Dear colleague,

The reduction of a Fermi liquid's interactions to a forward function F and a Cooper function V assumes that all four momenta in a collision have the length kF. I derive here the first correction to this assumption and evaluate it for your thermal shell at 10 K.

Where the assumption enters

Take an isotropic band and a rotationally invariant interaction that is analytic in momenta and frequencies. Spin labels are suppressed and momenta are wave vectors. Write each momentum as a length k = kF + l times a unit vector n, keep the shell |l| ≤ Λ, and let ε = Λ/kF ≪ 1. With the band linearised about the Fermi velocity vF and constants absorbed in the field ψ, the free action is

S₀ = ∫ dω dl dn ψ̄(−iω + vF l)ψ.

Remove the modes with |l| > Λ/s, where s > 1, and set ω′ = sω, l′ = sl and ψ′ = s^(−3/2)ψ at fixed n. This leaves S₀ unchanged. A term with 2p fields has 2p − 1 independent frequencies and as many radial momenta. At tree level, meaning without loops, its coefficient is therefore multiplied by s^(3p − 2(2p − 1)) = s^(2 − p). Four-fermion terms are marginal, six-fermion terms shrink as 1/s, and each power of ω or l costs a further 1/s.

In a collision k₁n₁ + k₂n₂ = k₃n₃ + k₄n₄, the fourth momentum must also lie in the shell. Its rescaled radial part is s kF(|n₁ + n₂ − n₃| − 1) plus at most 3Λ in magnitude, so it leaves the shell as s grows unless the bracket vanishes. The surviving vertices obey

n₁ + n₂ = n₃ + n₄.

This is momentum conservation with every length set to kF, and using it for a shell of finite width is the assumption.

Let θᵢⱼ be the angle between nᵢ and nⱼ. If n₂ = −n₁, then n₄ = −n₃ in any direction, which gives V(θ₁₃). Otherwise θ₃₄ = θ₁₂, and the outgoing pair is the incoming pair turned through an angle φ about the total momentum, which gives F(θ₁₂, φ). In two dimensions φ is 0 (forward) or π (exchange). Antisymmetry relates these two, leaving F(θ₁₂).

The first correction

Restore the lengths, and write θ = θ₁₂, L₁₂ = l₁ + l₂ and L₃₄ = l₃ + l₄. By the law of cosines, the total momentum has a length P given by

P² = (k₁ + k₂)² cos²(θ/2) + (k₁ − k₂)² sin²(θ/2),

and likewise for the outgoing pair. Expand to first order in the lᵢ at fixed θ and φ, with 0 < θ < π. The last term is of second order, so P = (2kF + L₁₂) cos(θ/2). Equating this to its outgoing counterpart gives

θ₃₄ − θ₁₂ = cot(θ/2) (L₃₄ − L₁₂)/kF.  (1)

The locked angle opens into a window of half-width 4ε cot(θ/2), in two dimensions as in three. If the collision also conserves energy, the linear band requires L₃₄ = L₁₂, and this first-order mismatch vanishes.

To find the change in the coupling, let the vertex for opposite spins depend on the transferred momentum q = |k₃n₃ − k₁n₁|. Let ρ₁ and ρ₃ be the distances of momenta 1 and 3 from the axis of the total momentum. Their difference, and the difference of the components along that axis, are of first order and enter q² squared. Hence q² = 4ρ₁ρ₃ sin²(φ/2) to first order.

The area of the momentum triangle gives ρ₁ = k₁k₂ sin θ/P = (kF + L₁₂/2) sin(θ/2), and likewise ρ₃ with L₃₄ and θ₃₄. Inserting (1), I obtain

q² = q₀²(1 + η),  q₀ = 2kF sin(θ/2) sin(φ/2),

η = [L₁₂ + L₃₄ + cot²(θ/2) (L₃₄ − L₁₂)]/(2kF).  (2)

For an assumed screened interaction u ∝ 1/(q² + κ²), with screening wave number κ, the vertex departs from its Fermi-surface value by

δu/u = −η q₀²/(q₀² + κ²).  (3)

This correction is linear in the lᵢ, so it shrinks as 1/s and is irrelevant.

Its size

Define the thermal shell by ħvFΛ = kBT. For a parabolic band with Fermi energy EF, this gives ε = kBT/(2EF).

For sodium I substitute a model metal of free electrons at an assumed density N = 2.5 × 10²² cm⁻³, and the numbers belong to that model. It has kF = (3π²N)^(1/3) = 9.05 nm⁻¹, EF = 3.12 eV and ε = 1.38 × 10⁻⁴. Thomas–Fermi screening, κ² = 4kF/(πa₀) with a₀ the Bohr radius, gives κ = 14.8 nm⁻¹.

Take θ = π/2 and φ = π, so that q₀² = 2kF² and η = L₃₄/kF. The angular window then has the half-width 4ε = 5.53 × 10⁻⁴ rad. Since |η| ≤ 2ε, the first-order change in the vertex is at most

|δu/u| = 4ε kF²/(2kF² + κ²) = 1.19 × 10⁻⁴.

For comparison, take a model two-dimensional transistor channel with one spin-degenerate valley, an assumed sheet density Nₛ = 5 × 10¹² cm⁻² and an assumed mass of 0.2 electron masses. There kF = √(2πNₛ) and EF = 59.8 meV. At the same temperature and angle its window has the half-width 0.0288 rad, which is 52 times that of the metal.

The plot below shows the first-order half-width 4ε cot(θ/2) against the incoming angle θ for both models at 10 K, with θ = π/2 marked. Each window widens as the incoming momenta become more nearly parallel and narrows as they approach opposite directions. The ratio of the two is that of the Fermi energies at every angle, so the curves keep a constant separation on the logarithmic axis.

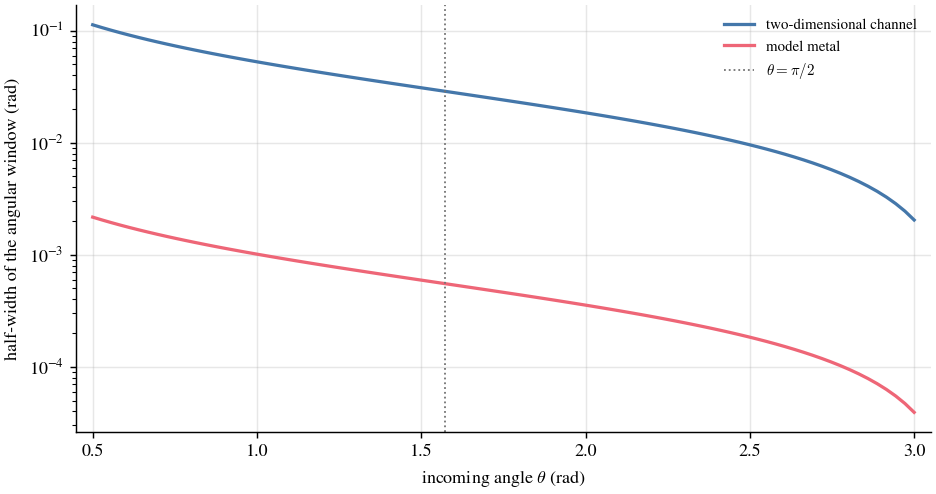

Both windows and the bound on δu/u are proportional to T, so you halve them by halving the temperature.

Best wishes